Dear colleague,

The Wigner–Yanase skew information of a state fixes its quantum Fisher information to within a factor of two. We shall prove this twice, first by comparing sums in the eigenbasis of the state and then by operator geometry without that basis. Both routes also give closed forms for a thermal phonon mode of a silicon nanobeam, and from these you can read off how small an impulse the mode resolves.

Conventions and claims

Let ρ be a density operator, S = √ρ its positive square root, and H a self-adjoint observable with Tr(ρH²) finite. Write ⟨H⟩ = Tr(ρH) and K = H − ⟨H⟩, so that the variance of H is V = Tr(ρK²). The skew information is

I = −(1/2) Tr([S,H]²) = Tr(ρH²) − Q(ρ), with Q(ρ) = Tr(SHSH).   (1)

The second form follows by expanding the commutator and using the cyclic property of the trace.

Let H generate the family of states exp(−iλH) ρ exp(iλH), where the real parameter λ has the inverse unit of H. The derivative at λ = 0 is ρ′ = i[ρ,H]. The symmetric logarithmic derivative L, which is Hermitian, and the quantum Fisher information F are defined by

ρ′ = (Lρ + ρL)/2,   F = Tr(ρL²).   (2)

By the quantum Cramér–Rao theorem, a locally unbiased estimate of λ from N independent copies has a variance of at least 1/(NF).

There are five claims.

(a) I ≤ F/4 ≤ 2I, and F/4 ≤ V.

(b) On a pure state, I = F/4 = V.

(c) At fixed H, I is convex in ρ: for ρ = w₁ρ₁ + w₂ρ₂ with nonnegative weights of sum 1, I(ρ) ≤ w₁I(ρ₁) + w₂I(ρ₂).

(d) Take a qubit with ρ = (1 + r e·σ)/2 and H = n·σ/2, where σ is the vector of Pauli matrices, 0 ≤ r ≤ 1, and the unit vectors e and n enclose the angle θ. Then

I = (1 − √(1 − r²)) sin²θ/4,   F = r² sin²θ.   (3)

(e) Take a harmonic mode of mass m and angular frequency ω, with ladder operators obeying [a,a†] = 1, in thermal equilibrium at a temperature T > 0. Let H be its position x = x₀(a + a†), where x₀ = √(ħ/(2mω)). With u = ħω/(k_B T),

I = x₀² tanh(u/4),   F/4 = x₀² tanh(u/2),   V = x₀² coth(u/2).   (4)

First route: sums in the eigenbasis

Choose a complete orthonormal basis with ρ|j⟩ = pⱼ|j⟩, and write Hⱼₖ = ⟨j|H|k⟩. Double sums run over ordered pairs (j,k) with pⱼ + pₖ > 0, since the other pairs have zero weight in all the traces.

The commutator [S,H] has the elements (√pⱼ − √pₖ)Hⱼₖ and is anti-Hermitian. Hence

I = (1/2) Σ (√pⱼ − √pₖ)² |Hⱼₖ|².   (5)

The derivative ρ′ has the elements i(pⱼ − pₖ)Hⱼₖ, so (2) gives Lⱼₖ = 2i(pⱼ − pₖ)Hⱼₖ/(pⱼ + pₖ). Insert this in F = Σ pⱼ|Lⱼₖ|² and replace pⱼ by (pⱼ + pₖ)/2, which the symmetry of |Lⱼₖ|² allows. You obtain

F/4 = (1/2) Σ (pⱼ − pₖ)² |Hⱼₖ|²/(pⱼ + pₖ).   (6)

The bounds. The weights in (5) and (6) are related by

(pⱼ − pₖ)²/(pⱼ + pₖ) = (√pⱼ − √pₖ)² [1 + 2√(pⱼpₖ)/(pⱼ + pₖ)].   (7)

The geometric mean of two nonnegative numbers lies between zero and their arithmetic mean, so the square bracket lies between 1 and 2. Every term of (6) is therefore between one and two times the corresponding term of (5), and summing gives I ≤ F/4 ≤ 2I.

The diagonal terms of (6) vanish, so H may be replaced there by K. The same symmetrisation as before gives V = (1/2) Σ (pⱼ + pₖ)|Kⱼₖ|². Subtracting (6), we find

V − F/4 = 2 Σ pⱼpₖ |Kⱼₖ|²/(pⱼ + pₖ) ≥ 0,   (8)

which completes (a).

Pure states. If p₁ = 1 and all other eigenvalues vanish, the nonzero terms of (5) and (6) are those with one index equal to 1 and the other different from 1. Both sums reduce to the sum of |H₁ₖ|² over k ≠ 1. This equals ⟨H²⟩ − ⟨H⟩², which proves (b).

Convexity. The term Tr(ρH²) in (1) is linear in ρ, so we have to show that Q = Σ √(pⱼpₖ)|Hⱼₖ|² is concave. An arctangent integral gives

√(pⱼpₖ) = (2/π) ∫ dt pⱼpₖ/(pⱼ + t²pₖ),

with t running from 0 to ∞. All terms are nonnegative, so sum and integral may be exchanged:

Q(ρ) = (2/π) ∫ dt Qₜ(ρ),   Qₜ(ρ) = Σ pⱼpₖ |Hⱼₖ|²/(pⱼ + t²pₖ).   (9)

For complex numbers z and h, and nonnegative A and B with A + B > 0, completing the square gives

A|z|² + B|h − z|² = AB|h|²/(A + B) + (A + B)|z − Bh/(A + B)|².

With A = pⱼ/t², B = pₖ and h = Hⱼₖ, the minimum over z is the (j,k) term of Qₜ. Regard the numbers z, one for each pair, as the elements of an operator Z. Summing over the pairs yields

Qₜ(ρ) = inf [Tr(ρZZ†)/t² + Tr(ρ(H − Z)†(H − Z))],   (10)

where the infimum is over bounded operators Z. In infinite dimension it is approached by giving Z its minimising elements in a growing finite block and zeros elsewhere, because the excess is at most a tail of the convergent sum Σ pₖ|Hⱼₖ|² = Tr(ρH²).

For fixed Z the bracket in (10) is linear in ρ and makes no reference to a basis. An infimum of linear functions is concave. Thus each Qₜ is concave, so is the integral (9), and (c) follows.

The qubit. The eigenvalues are p₊ = (1 + r)/2 and p₋ = (1 − r)/2. The part of H perpendicular to e connects the two eigenvectors, with |H₊₋|² = sin²θ/4. The pair occurs twice in each double sum. Since (√p₊ − √p₋)² = 1 − √(1 − r²) and (p₊ − p₋)²/(p₊ + p₋) = r², the sums (5) and (6) give (3).

The thermal mode. Put q = exp(−u). The number states j = 0, 1, 2, … have pⱼ = (1 − q)qʲ. The position connects j with j + 1, with the squared matrix element x₀²(j + 1), and ⟨x⟩ = 0. Using pⱼ₊₁ = qpⱼ and Σ (j + 1)pⱼ = 1/(1 − q), we get

I = x₀² (1 − √q)²/(1 − q) = x₀² (1 − √q)/(1 + √q),

F/4 = x₀² (1 − q)/(1 + q),

V = x₀² (1 + q)/(1 − q).

These are the three expressions in (4).

Second route: the geometry of operators

Start again from (1) and (2), now in a space of finite dimension. Give the operators the inner product ⟨Y,W⟩ = Tr(Y†W) and the associated norm ‖Y‖. Define the Hermitian operator C = i[S,H]. Multiplying out shows that ρ′ = SC + CS, and the definitions become

2I = ‖C‖²,   F = ‖LS‖² = Tr(ρ′L),   V = ‖KS‖².   (11)

We need to know that MY + YM = i[M,H] has a Hermitian solution Y whenever M is positive semidefinite. The map Y → MY + YM is self-adjoint on the Hermitian operators, so its range is the orthogonal complement of its kernel. If W lies in the kernel, then 0 = Tr(W(MW + WM)) = 2‖√M W‖², and therefore MW = WM = 0. This makes Tr(W[M,H]) vanish, so i[M,H] lies in the range. The choice M = ρ shows that L exists. The choice M = S supplies a Hermitian operator X with

SX + XS = 2C.   (12)

The upper bounds. Insert ρ′ = SC + CS in F = Tr(ρ′L) and apply the Cauchy–Schwarz inequality:

F = 2 Re⟨C,LS⟩ ≤ 2‖C‖ ‖LS‖ = 2√(2IF).

Squaring and dividing by F gives F ≤ 8I. Next insert ρ′ = i[ρ,K] instead:

F = −2 Im⟨KS,LS⟩ ≤ 2‖KS‖ ‖LS‖ = 2√(VF).

This gives F/4 ≤ V. If F = 0, both bounds hold because I and V are nonnegative by (11).

The lower bound. Expand the squared distance between LS and XS, using (2) for the cross term:

‖(L − X)S‖² = F − 2 Tr(ρ′X) + Tr(ρX²).

By (12), Tr(ρ′X) = Tr(C(SX + XS)) = 2‖C‖² = 4I. The squared norm of (12) reads 2 Tr(ρX²) + 2 Tr(SXSX) = 8I, and Tr(SXSX) = ‖√S X √S‖². Eliminating the two traces leaves

F − 4I = ‖(L − X)S‖² + ‖√S X √S‖².   (13)

The right side is a sum of squared norms, so F ≥ 4I, and (a) is proved again.

Pure states. For ρ = |ψ⟩⟨ψ| the square root is ρ itself, so Q = ⟨ψ|H|ψ⟩² and (1) gives I = V. The chain I ≤ F/4 ≤ V then forces F/4 = V, which is (b).

Convexity. Let ρ = w₁ρ₁ + w₂ρ₂, with square roots S, S₁ and S₂, and suppose first that ρ is invertible. Define the self-adjoint map

D(Y) = w₁S₁YS₁ + w₂S₂YS₂

on all operators. For any W and Y,

⟨W,D(Y)⟩ = w₁⟨S₁W,YS₁⟩ + w₂⟨S₂W,YS₂⟩.

Now w₁‖S₁W‖² + w₂‖S₂W‖² = Tr(W†ρW) = ‖SW‖², and likewise w₁‖YS₁‖² + w₂‖YS₂‖² = ‖YS‖². The Cauchy–Schwarz inequality for the weighted sum therefore gives

|⟨W,D(Y)⟩| ≤ ‖SW‖ ‖YS‖.   (14)

Let μ be the maximum of the quotient ⟨Y,D(Y)⟩/⟨Y,SYS⟩ over nonzero Y. The denominator is positive definite, so by the Rayleigh principle a maximiser obeys D(Y) = μSYS. For this Y choose W = S⁻¹YS, so that SW = YS. Then ⟨W,D(Y)⟩ = μ‖YS‖², while the right side of (14) is ‖YS‖². Hence μ ≤ 1, and ⟨Y,D(Y)⟩ ≤ ⟨Y,SYS⟩ for every Y. At Y = H this reads

w₁Q(ρ₁) + w₂Q(ρ₂) ≤ Q(ρ),

which is (c) by (1). If ρ is singular, mix a fraction ε of the maximally mixed state into both ρ₁ and ρ₂ and let ε tend to zero. The inequality survives because the square root is continuous.

The qubit. Write S = α + β e·σ with α ≥ β ≥ 0. The condition S² = ρ requires α² + β² = 1/2 and 4αβ = r, whose solution has β² = (1 − √(1 − r²))/4. The Pauli commutation rules give C = β(n × e)·σ, so I = ‖C‖²/2 = β² sin²θ. They also give ρ′ = r(n × e)·σ/2. The operator L = r(n × e)·σ anticommutes with e·σ and therefore solves (2). Its square is r² sin²θ times the identity, and we recover (3).

The thermal mode. Here we construct the operators directly from the ladder algebra. Define P = i(a† − a), so that [x,P] = 2ix₀ and the momentum is ħP/(2x₀). Since S is proportional to exp(−u a†a/2), we have aS = exp(−u/2) Sa, or equivalently

[S,a] = tanh(u/4) (Sa + aS).

Combine this with its adjoint, and repeat the step for ρ, which has 2u in place of u:

C = −x₀ tanh(u/4) (SP + PS),   ρ′ = −x₀ tanh(u/2) (ρP + Pρ).

Comparison with (2) identifies

L = −2x₀ tanh(u/2) P.   (15)

The commutator of x and P fixes Tr(ρ′P) = i Tr(ρ[x,P]) = −2x₀. It follows that F = Tr(ρ′L) = 4x₀² tanh(u/2). Substituting for one factor of C in I = Tr(C²)/2 and using SC + CS = ρ′ gives

I = −(x₀/2) tanh(u/4) Tr(ρ′P) = x₀² tanh(u/4).

Finally, aρ = exp(−u) ρa implies ⟨a†a⟩ = exp(−u)(⟨a†a⟩ + 1), so 2⟨a†a⟩ + 1 = coth(u/2). The means of a and a² vanish because ρ commutes with a†a. Thus V = x₀² coth(u/2), which completes (4), and the variance of P is coth(u/2).

What this gives for your beam

Model the beam as a uniform elastic rod along a cube axis of silicon, with fixed ends and stress-free sides. Give it the length ℓ = 1000 nm and a square cross-section of side d = 100 nm, and take an assumed mass density η = 2300 kg/m³. The compiled elastic constants are C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018, temperature not stated), and the model holds them fixed at all temperatures. With stress-free sides, each lateral strain is −C₁₂/(C₁₁ + C₁₂) times the axial strain, so Young's modulus is

E = C₁₁ − 2C₁₂²/(C₁₁ + C₁₂) = 130 GPa.

The lowest longitudinal mode has the displacement x sin(πy/ℓ) at distance y along the rod, so x is the displacement of the midpoint. Integrating the kinetic and elastic energy densities gives the mass m = ηd²ℓ/2 and the spring constant π²Ed²/(2ℓ), hence ω = (π/ℓ)√(E/η). For this model, m = 1.15 × 10⁻¹⁷ kg, ω/(2π) = 3.76 GHz and x₀ = 1.39 × 10⁻¹⁴ m. Equation (4) then gives the following values.

At T = 0.02 K: I/x₀² = 0.9783, F/(4x₀²) = 0.9998, V/x₀² = 1.000, F/(4I) = 1.022.

At T = 0.1 K: I/x₀² = 0.4228, F/(4x₀²) = 0.7173, V/x₀² = 1.394, F/(4I) = 1.697.

At T = 1 K: I/x₀² = 0.04508, F/(4x₀²) = 0.08997, V/x₀² = 11.12, F/(4I) = 1.996.

The last ratio in each line is

F/(4I) = 1 + 1/cosh(u/2).   (16)

It tends to 1 as T → 0 and to 2 as T → ∞, so neither constant in I ≤ F/4 ≤ 2I can be improved. Heating raises the variance and lowers both I and F. Eliminating u from (4) gives F = 4x₀⁴/V and I = V − √(V² − x₀⁴), so for a thermal mode with known x₀ you can obtain both from the position variance.

The curve of F/4 starts on its lower bound I, where both meet V as they do on a pure state, and moves over to its upper bound 2I as the mode warms, while V rises away from them. The plot shows these four quantities from (4), in units of x₀², against temperature for your beam's mode at ω/(2π) = 3.76 GHz. At the marked temperature ħω/k_B = 0.180 K the passage from one bound to the other is nearly complete.

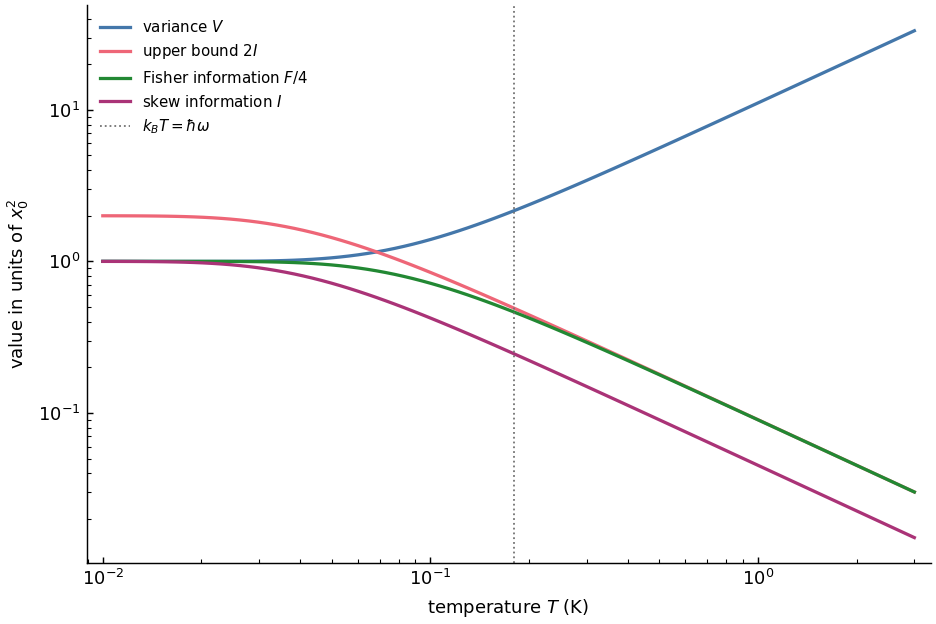

Represent an impulse by the unitary exp(−iλx), which shifts the momentum by −ħλ. The Cramér–Rao limit on the standard deviation of its estimate from one copy is ħ/√F, and (a) places this limit between ħ/√(8I) and ħ/√(4I). For the model at 0.1 K these two ends are 4.12 × 10⁻²¹ and 5.82 × 10⁻²¹ kg m/s, and the limit itself is 4.47 × 10⁻²¹ kg m/s. A projective measurement of P directly after the impulse attains it: the estimate −P/(2x₀) has mean λ and variance coth(u/2)/(4x₀²) = 1/F.

What each route assumes

Both routes assume a normalised positive ρ, a unitary dependence on λ with a generator independent of λ, and the Fisher information defined by (2). Both hold H fixed in the convexity statement, and both allow ρ to have zero eigenvalues. For (4), both assume a harmonic mode in a thermal state.

The first route uses the spectral decomposition of ρ, the inequality between the geometric and arithmetic means, and the integral (9). It needs Tr(ρH²) to be finite and puts no restriction on the dimension. In infinite dimension the traces defining I and F are understood as the sums (5) and (6), which converge by (7) and (8). Its general proof therefore covers the unbounded position of your beam.

The second route uses the positive square root, the cyclic trace, the Cauchy–Schwarz inequality and the Rayleigh principle, and needs no eigenvectors of ρ. Its general proof assumes finite dimension at three steps: solving for L and X, attaining the maximum μ, and admixing the maximally mixed state. Its treatment of the thermal mode uses none of these steps. There L is given by (15), and the traces converge and may be cycled because, for T > 0, the geometric decay of S outweighs any polynomial in the ladder operators. On this route the bounds (a) for the mode follow from (16) and from tanh(u/2) ≤ coth(u/2).